# Appendix: The transverse-field Ising model as a classical Ising model in one more dimension

## A.1 Model, conventions and statement

Spins ½ occupy the $N=L^d$ sites of a periodic hypercubic lattice with $L\ge2$. A bond $\langle ij\rangle$ joins each site to its successor along each of the $d$ axes. There are thus $dN$ bonds, and $2d$ of them meet at each site; for $L=2$ each neighbouring pair is joined twice. With Pauli matrices of eigenvalues $\pm1$ and with $J>0$, $h>0$,

$$H=A+B,\qquad A=-J\sum_{\langle ij\rangle}\sigma^z_i\sigma^z_j,\qquad B=-h\sum_i\sigma^x_i. \tag{A1}$$

We set $\hbar=1$, so that the imaginary time $\tau$ and the inverse temperature $\beta$ are both inverse energies. The partition function is $Z=\mathrm{Tr}\,e^{-\beta H}$. The joint eigenstates of the $\sigma^z_i$ are written $|s\rangle$, with $s_i=\pm1$. In this basis $A$ is diagonal, with eigenvalues $U(s)=-J\sum_{\langle ij\rangle}s_is_j$.

Cut $\beta$ into $M\ge2$ slices of width $\epsilon=\beta/M$, and place a classical spin $s_{i,m}=\pm1$ on each site $i$ at each time $m\epsilon$, with the periodic condition $s_{i,M}=s_{i,0}$. Define the $(d+1)$-dimensional classical partition function

$$Z_M=C^{NM}\sum_{\{s\}}\exp\sum_{m=0}^{M-1}\Big[K_x\sum_{\langle ij\rangle}s_{i,m}s_{j,m}+K_\tau\sum_i s_{i,m}s_{i,m+1}\Big], \tag{A2}$$

$$K_x=J\epsilon,\qquad K_\tau=-\tfrac12\ln\tanh(h\epsilon),\qquad C=\sqrt{\tfrac12\sinh(2h\epsilon)}. \tag{A3}$$

Let $G=\langle s_{i,m}s_{i,0}\rangle$ be the classical correlation function at separation $\tau=m\epsilon$. For infinite extent in time, its decay $G\propto e^{-\tau/\xi_\tau}$ at large $\tau$ defines the correlation time $\xi_\tau$. The two statements to be derived are

$$\lim_{M\to\infty}Z_M=Z\quad\text{at fixed }\beta,\qquad \xi_\tau\to\frac1\Delta\quad\text{as }\epsilon\to0. \tag{A4}$$

The gap $\Delta$ is specified by symmetry. The parity $P=\prod_i\sigma^x_i$ commutes with $A$ and $B$ and anticommutes with each $\sigma^z_i$. In the $\sigma^z$ basis the off-diagonal elements of $H$ are $0$ or $-h$, and they connect all states. By the Perron–Frobenius theorem the ground state $|0\rangle$ is nondegenerate and has positive amplitudes. Since $P$ permutes the basis states, $|0\rangle$ is even.

Now take the $\sigma^x$ basis, with phases such that $\sigma^z_i$ reverses spin $i$ with coefficient $+1$. Here $B$ is diagonal, and each bond term reverses two neighbours with amplitude $-J$. Such pair reversals connect all states of equal parity. The same theorem therefore makes the lowest state of each parity sector nondegenerate, with positive amplitudes throughout that sector. Call the lowest odd state $|1\rangle$. Because $\sigma^z_i$ takes even basis states into odd ones with coefficient $+1$,

$$\langle1|\sigma^z_i|0\rangle>0,\qquad \Delta\equiv E_1-E_0>0. \tag{A5}$$

## A.2 First derivation: operator splitting and the transfer matrix

### The product formula

Introduce the symmetric product

$$T=e^{-\epsilon A/2}\,e^{-\epsilon B}\,e^{-\epsilon A/2}. \tag{A6}$$

Multiplying out the three exponential series gives

$$T=1-\epsilon(A+B)+\tfrac12\epsilon^2\,(A^2+AB+BA+B^2)+\dots,$$

which agrees with $e^{-\epsilon H}$ through second order. Let $\Lambda=\|A\|+\|B\|=N(dJ+h)$, where $\|\cdot\|$ is the operator norm. In either series the term of order $n$ has norm at most $(\epsilon\Lambda)^n/n!$. Adding the two remainders,

$$\|T-e^{-\epsilon H}\|\le2\sum_{n\ge3}\frac{(\epsilon\Lambda)^n}{n!}\le\tfrac13(\epsilon\Lambda)^3e^{\epsilon\Lambda}. \tag{A7}$$

To pass from one slice to $M$ slices, use the identity

$$X^M-Y^M=\sum_{m=0}^{M-1}X^m(X-Y)\,Y^{M-1-m}$$

with $X=T$ and $Y=e^{-\epsilon H}$, both of norm at most $e^{\epsilon\Lambda}$. Each of the $M$ terms has norm at most $\frac13(\epsilon\Lambda)^3e^{\beta\Lambda}$. A trace over $2^N$ states is bounded by $2^N$ times the norm, so

$$|\mathrm{Tr}\,T^M-Z|\le\tfrac13\,2^N\beta\Lambda^3e^{\beta\Lambda}\,\epsilon^2. \tag{A8}$$

Hence $\mathrm{Tr}\,T^M\to Z$ at fixed $N$ and $\beta$.

### The matrix elements

The terms of $B$ commute with one another, so $e^{-\epsilon B}$ is a product of single-spin operators. From $(\sigma^x)^2=1$ we have $e^{h\epsilon\sigma^x}=\cosh h\epsilon+\sigma^x\sinh h\epsilon$. Its elements take one value for $s'=s$ and another for $s'=-s$, and both are positive. They can therefore be written as

$$\langle s'|e^{h\epsilon\sigma^x}|s\rangle=Ce^{K_\tau ss'},\qquad Ce^{K_\tau}=\cosh h\epsilon,\qquad Ce^{-K_\tau}=\sinh h\epsilon. \tag{A9}$$

The ratio of the last two equations gives $e^{-2K_\tau}=\tanh h\epsilon$, and their product gives $C^2=\frac12\sinh2h\epsilon$. The outer factors of $T$ are diagonal, so

$$\langle s'|T|s\rangle=C^N\exp\Big[-\tfrac\epsilon2U(s')+K_\tau\sum_is_i's_i-\tfrac\epsilon2U(s)\Big]. \tag{A10}$$

Insert a complete set of states $|s\rangle$ between each pair of factors in $\mathrm{Tr}\,T^M$, and label the sets by $m$. The trace identifies set $M$ with set $0$, which is the periodic condition in time. Each set receives $-\epsilon U/2$ from both adjoining factors, and the sum $-\epsilon U$ is the spatial term of (A2) with $K_x=J\epsilon$. Thus $\mathrm{Tr}\,T^M=Z_M$ for every $M$, and (A8) proves the first statement of (A4).

### The correlation time

A factor $s_{i,m}$ in the classical sum is an operator $\sigma^z_i$ acting on set $m$. Therefore

$$G=\frac{\mathrm{Tr}\,(T^{M-m}\sigma^z_i\,T^m\sigma^z_i)}{\mathrm{Tr}\,T^M}.$$

By (A6), $T$ is real, symmetric and positive definite, and it commutes with $P$. Let its eigenvalues be $\lambda_k>0$, with eigenvectors $|v_k\rangle$. All elements (A10) are positive, so the largest eigenvalue $\lambda_0$ is simple and $|v_0\rangle$ is even. Letting $M\to\infty$ at fixed $\epsilon$ and $m$ gives

$$G=\sum_{k\ \text{of odd parity}}|\langle v_k|\sigma^z_i|v_0\rangle|^2\Big(\frac{\lambda_k}{\lambda_0}\Big)^m. \tag{A11}$$

Let $\lambda_1$ be the largest eigenvalue in the odd sector. In the $\sigma^x$ basis, $e^{-\epsilon B}$ is diagonal and positive, while

$$e^{-\epsilon A/2}=\prod_{\langle ij\rangle}\big[\cosh(J\epsilon/2)+\sigma^z_i\sigma^z_j\sinh(J\epsilon/2)\big]$$

has positive elements between any two states of equal parity. The argument leading to (A5) then applies to $T$ and shows that $\lambda_1$ has nonzero weight in (A11). This term governs the decay at large $m$:

$$\frac1{\xi_\tau}=\frac1\epsilon\ln\frac{\lambda_0}{\lambda_1}. \tag{A12}$$

Apply Weyl's inequality for the eigenvalues of Hermitian matrices to (A7), in each parity sector. It gives $\lambda_k=e^{-\epsilon E_k}+O(\epsilon^3)$ for $k=0,1$. Hence $1/\xi_\tau=\Delta+O(\epsilon^2)$, which is the second statement of (A4). Counted in lattice spacings, the correlation length along the time axis is $\xi_\tau/\epsilon$ and grows as $1/(\epsilon\Delta)$.

## A.3 Second derivation: summing spin histories in continuous time

### Expansion in the field

This route expands $Z$ in powers of $h$ before any slices are introduced. Write $H=A-hV$ with $V=\sum_i\sigma^x_i$. The operator $W(\beta)=e^{-\beta H}$ obeys $dW/d\beta=-AW+hVW$ with $W(0)=1$, or equivalently

$$W(\beta)=e^{-\beta A}+h\int_0^\beta d\tau\,e^{-(\beta-\tau)A}\,V\,W(\tau).$$

Iteration gives the Dyson series

$$e^{-\beta H}=\sum_{n=0}^\infty h^n\!\!\int_{0<\tau_1<\dots<\tau_n<\beta}\!\!d^n\tau\;e^{-(\beta-\tau_n)A}V\cdots V e^{-(\tau_2-\tau_1)A}Ve^{-\tau_1A}. \tag{A13}$$

The term of order $n$ has norm at most $e^{\beta\|A\|}(hN\beta)^n/n!$, so the series converges absolutely for every $h$.

Take the trace in the $\sigma^z$ basis. Each factor $V$ flips one spin, at any of the $N$ sites, with amplitude $1$. Between flips the configuration stays fixed and accumulates the factor $e^{-U\times\text{duration}}$. A term of the trace is therefore a history $s(\tau)$, specified by an initial configuration, $n$ ordered flip times and $n$ site labels. The trace requires $s(\beta)=s(0)$. Let $\int\mathcal Ds$ denote the sum over $n$, initial configurations and labels, together with the integral over ordered times, restricted to such closed histories. Then

$$Z(h)=\int\mathcal Ds\;h^n\,e^{-S},\qquad S=\int_0^\beta U(s(\tau))\,d\tau. \tag{A14}$$

Every history has positive weight, and the field enters through the factor $h^n$ alone.

### Summing the flips between grid times

Record each history at the grid times, $s_{i,m}=s_i(m\epsilon)$. Closure of the history gives $s_{i,M}=s_{i,0}$. Keep the full set of histories, but replace $S$ by its sampled value:

$$\tilde Z_M=\int\mathcal Ds\;h^n\,e^{-S_\epsilon},\qquad S_\epsilon=\epsilon\sum_{m=0}^{M-1}U(s(m\epsilon)). \tag{A15}$$

Since $S_\epsilon$ is fixed by the recorded spins, all histories with the same record can be summed at once. Choosing ordered times with site labels is the same as choosing, independently for each site and each slice, an ordered set of flip times. A set of $r$ flips in one slice contributes $h^r$ times the volume $\epsilon^r/r!$ of its ordered times. The number $r$ is even if the recorded spins at the two ends agree, and odd if they differ. The two cases have the weights

$$\sum_{r\ \text{even}}\frac{(h\epsilon)^r}{r!}=\cosh h\epsilon,\qquad\sum_{r\ \text{odd}}\frac{(h\epsilon)^r}{r!}=\sinh h\epsilon. \tag{A16}$$

Of the $NM$ links in the time direction, the number with differing ends is $\nu=\frac12\sum_{i,m}(1-s_{i,m}s_{i,m+1})$. The flips thus give a record the weight

$$(\cosh h\epsilon)^{NM}(\tanh h\epsilon)^\nu=(\sinh h\epsilon\cosh h\epsilon)^{NM/2}\exp\Big[-\tfrac12\ln\tanh(h\epsilon)\sum_{i,m}s_{i,m}s_{i,m+1}\Big].$$

The prefactor is $C^{NM}$, and the coefficient in the exponent is $K_\tau$. The remaining factor $e^{-S_\epsilon}$ supplies the spatial term with $K_x=J\epsilon$. Hence $\tilde Z_M=Z_M$, with the couplings (A3). In this derivation $e^{-2K_\tau}$ is the ratio of the weights of an odd and an even number of flips in one slice.

### The sampling error

Along a history, $U$ is a step function. A flip alters $2d$ bonds, each by $2J$ in magnitude, so the jump $\delta_k$ at the flip time $\tau_k$ obeys $|\delta_k|\le4dJ$.

By periodicity, $S_\epsilon$ equals the trapezoidal sum for $S$. Consider a jump inside the slice from $m\epsilon$ to $(m+1)\epsilon$. It adds $\delta_k[(m+1)\epsilon-\tau_k]$ to the integral over that slice and $\delta_k\epsilon/2$ to the trapezoid. The difference is $\delta_k[(m+\frac12)\epsilon-\tau_k]$, of magnitude at most $2dJ\epsilon$. For a history with $n$ flips it follows that

$$|S-S_\epsilon|\le2dJ\epsilon\,n. \tag{A17}$$

The weight of a history in (A15) therefore lies between $(he^{-2dJ\epsilon})^ne^{-S}$ and $(he^{2dJ\epsilon})^ne^{-S}$. These are its weights in (A14) at two shifted fields. All weights are positive, so the inequalities can be summed:

$$Z(he^{-2dJ\epsilon})\le Z_M\le Z(he^{2dJ\epsilon}). \tag{A18}$$

Define the free energies per site $f=-\ln Z/(N\beta)$ and $f_M=-\ln Z_M/(N\beta)$. Since $\partial\ln Z/\partial h=\beta\langle V\rangle$ and $|\langle V\rangle|\le N$, a shift of the field changes $f$ by no more than the size of the shift. The upward shift in (A18) is the larger of the two, so

$$|f_M-f|\le h\,(e^{2dJ\epsilon}-1). \tag{A19}$$

The right side vanishes with $\epsilon$, which proves the first statement of (A4). It contains neither $N$ nor $\beta$.

### The correlation time

Apply (A13) to both exponentials in $\mathrm{Tr}\,(e^{-(\beta-\tau)H}\sigma^z_ie^{-\tau H}\sigma^z_i)$. The result is the sum (A14) with each history multiplied by $s_i(\tau)s_i(0)$. Let $\tau/\beta$ be rational, and let $M$ grow through values for which $\tau$ is a grid time. The same insertion in (A15) gives $Z_MG$.

The inserted factor has modulus one. By (A17), the two sums therefore differ by at most

$$\int\mathcal Ds\;h^ne^{-S}\,(e^{2dJ\epsilon n}-1)=Z(he^{2dJ\epsilon})-Z(h),$$

which tends to zero. So $G$ tends to the quantum correlation function in imaginary time. Letting $\beta\to\infty$ afterwards selects the nondegenerate ground state:

$$G(\tau)=\sum_{k\ \text{of odd parity}}|\langle k|\sigma^z_i|0\rangle|^2\,e^{-(E_k-E_0)\tau}. \tag{A20}$$

By (A5) the slowest exponential has nonzero weight and decay rate $\Delta$. Hence $\xi_\tau=1/\Delta$.

## A.4 The chain and the square lattice

### The chain

The couplings (A3) satisfy

$$\sinh2K_\tau=\tfrac12(\coth h\epsilon-\tanh h\epsilon)=\frac1{\sinh2h\epsilon}. \tag{A21}$$

For $d=1$, (A2) is the anisotropic Ising model on a square lattice. By Onsager's solution, the infinite lattice is critical on the line $\sinh2K_x\sinh2K_\tau=1$. With (A21) this condition reads $\sinh2J\epsilon=\sinh2h\epsilon$. Its solution is $h=J$ for every slice width, and hence also as $\epsilon\to0$.

The gap follows from the Onsager–Kaufman spectrum of the transfer matrix. The dual coupling $K^*$, defined by $\tanh K^*=e^{-2K_\tau}$, equals $h\epsilon$. For $K^*>K_x$, that is for $h>J$, the spectrum gives

$$\ln\frac{\lambda_0}{\lambda_1}=\gamma(0)+\frac12\sum_{l=0}^{L-1}\Big[\gamma\Big(\frac{(2l+1)\pi}L\Big)-\gamma\Big(\frac{2l\pi}L\Big)\Big], \tag{A22}$$

where $\gamma(q)>0$ is defined by

$$\cosh\gamma(q)=\cosh2K_x\cosh2K^*-\sinh2K_x\sinh2K^*\cos q.$$

Thus $\gamma(0)=2(h-J)\epsilon$, and $\gamma(q)/\epsilon\to2\sqrt{J^2+h^2-2Jh\cos q}$ as $\epsilon\to0$. For $h>J$ both $\gamma$ and this limiting function are smooth and periodic. The sum in (A22) involves their Fourier coefficients of order $L$ and higher, and so vanishes as $L\to\infty$. In either order of the limits $L\to\infty$ and $\epsilon\to0$, (A12) then gives $1/\xi_\tau=\Delta=2(h-J)$. The gap of the infinite chain closes as $h$ decreases to $J$, on the classical critical line.

### The square lattice

For $d=2$, (A2) is an Ising model on an $L\times L\times M$ simple cubic lattice, with coupling $K_x$ along two axes and $K_\tau$ along the third. Zero temperature corresponds to $M\to\infty$ at fixed $\epsilon$. Inverting (A3) gives $h/J=\operatorname{artanh}(e^{-2K_\tau})/K_x$.

We take the critical field of the infinite quantum lattice, $h_c=3.044\,J$, as a given input. We also take as a premise that the value of $h/J$ on the classical critical line tends to $h_c/J$ as $K_x\to0$. Expanding the hyperbolic tangent in (A3) then gives the asymptote of that line:

$$K_\tau^{c}+\tfrac12\ln K_x\;\to\;-\tfrac12\ln\frac{h_c}J=−0.557\qquad(K_x\to0). \tag{A23}$$

The spatial coupling vanishes linearly with the slice width, while the temporal coupling diverges logarithmically.

The table lists the couplings that represent $h=h_c$ at $\beta J=1$. The couplings and the bound (A19) hold for any $L$. The last two columns are for $L=2$ and come from diagonalising the $16\times16$ matrices $H$ and $T$. The last column is evaluated from (A12) at the slice width of its row.

| $M$ | $K_x$ | $K_\tau$ | Bound (A19) divided by $J$ | $\lvert f_M-f\rvert/J$ | $1/(J\xi_\tau)$ |
|---|---|---|---|---|---|
| 10 | 0.100 | 0.610 | 1.50 | 0.0400 | 2.4185 |
| 20 | 0.0500 | 0.945 | 0.674 | 0.0102 | 2.3934 |
| 40 | 0.0250 | 1.29 | 0.320 | 0.00257 | 2.3874 |
| 80 | 0.0125 | 1.63 | 0.156 | 6.42 × 10⁻⁴ | 2.3859 |

The error in the free energy lies below the bound in each row. Between the last two rows it falls by a factor of 3.99, close to the factor 4 of an error quadratic in $\epsilon$. The last column approaches the gap of this cluster, $\Delta/J=2.3854$.

## A.5 What each route assumes

**Premises common to both.** The lattice is finite, so all operators are bounded matrices. The partition function is a trace, which makes the time direction periodic. The condition $h>0$ makes $\tanh h\epsilon$ positive and $K_\tau$ real. The condition $J>0$ and the connectedness of the lattice enter through (A5), which identifies the decay rate of $G$ with the gap to the lowest odd state. The relation $\xi_\tau=1/\Delta$ refers to infinite extent in time and is derived at finite $N$.

**Operator splitting.** The convergence proof, (A7) and (A8), uses the boundedness of $A$ and $B$ and makes no use of the signs of their matrix elements. The structure of the model enters in (A10): $A$ is diagonal, and $B$ is a sum of commuting single-spin terms, so each exponential can be evaluated in closed form. The bound (A8) is of second order in $\epsilon$, but its coefficient grows with $N$ and $\beta$. It therefore establishes the limit with both held fixed. For the correlation time, this route takes $M\to\infty$ first and $\epsilon\to0$ second, and it yields the relation (A12) at every finite slice width.

**Sum over histories.** This route uses no product formula and no transfer matrix. It rests on three properties of (A1). First, $A$ is diagonal in a basis in which the field flips single spins with a constant amplitude, so the sums (A16) factorise over sites and slices. Second, that amplitude is positive, so inequalities between the weights of single histories can be summed to give (A18). Third, one flip changes $U$ by at most $4dJ$, whatever the size of the lattice. The resulting bound (A19) is of first order in $\epsilon$ and uniform in $N$ and $\beta$. For the free energy per site, the limit $\epsilon\to0$ can therefore be interchanged with the limits $N\to\infty$ and $\beta\to\infty$ wherever these exist. For the correlation time, this route takes $\epsilon\to0$ first and $\beta\to\infty$ second. The two routes together show that, at finite $N$, both orders give $1/\Delta$.

The actual errors fall as $\epsilon^2$ for narrow slices, as operator splitting predicts, while the uniform bound (A19) falls only as $\epsilon$ and stays well above the error in the free energy. The figure shows this bound, $|f_M-f|$ and $|1/\xi_\tau-\Delta|$ against the number of slices for the square lattice with $L=2$, $h=3.044\,J$ and $\beta J=1$. The correlation time is evaluated from (A12) at the slice width $\epsilon=\beta/M$.

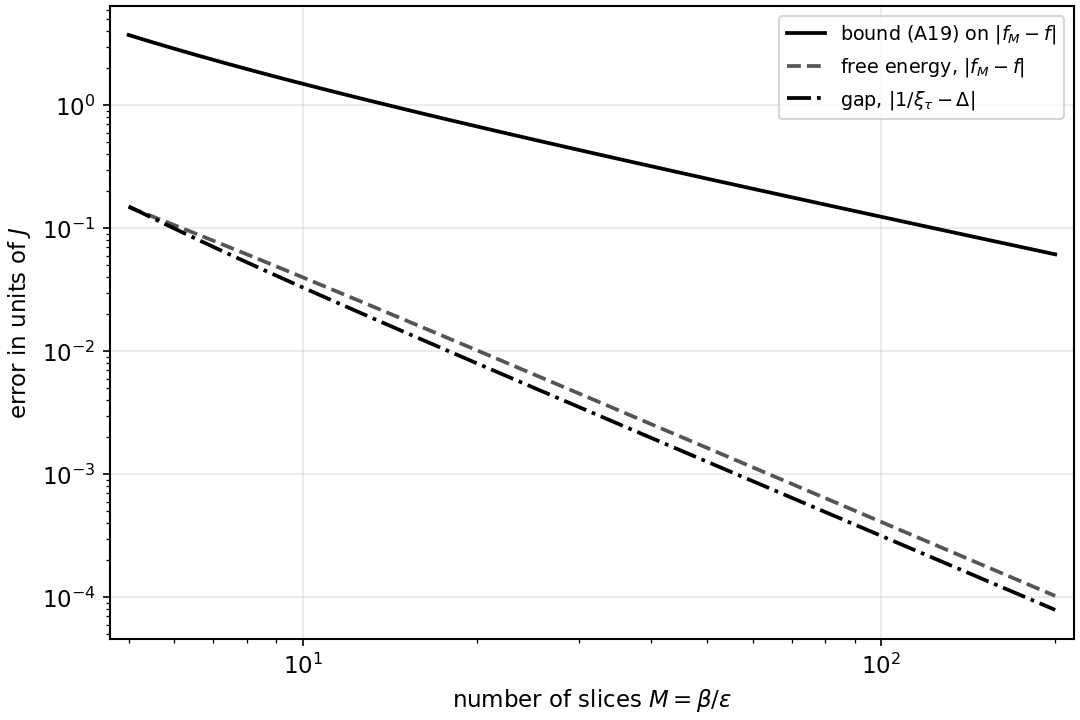

**Further premises for the critical points.** The results for the chain use the Onsager–Kaufman solution of the two-dimensional classical model. The asymptote (A23) for the square lattice uses the given value of $h_c$ and the premise that the classical critical line tends to the quantum critical point as $K_x\to0$.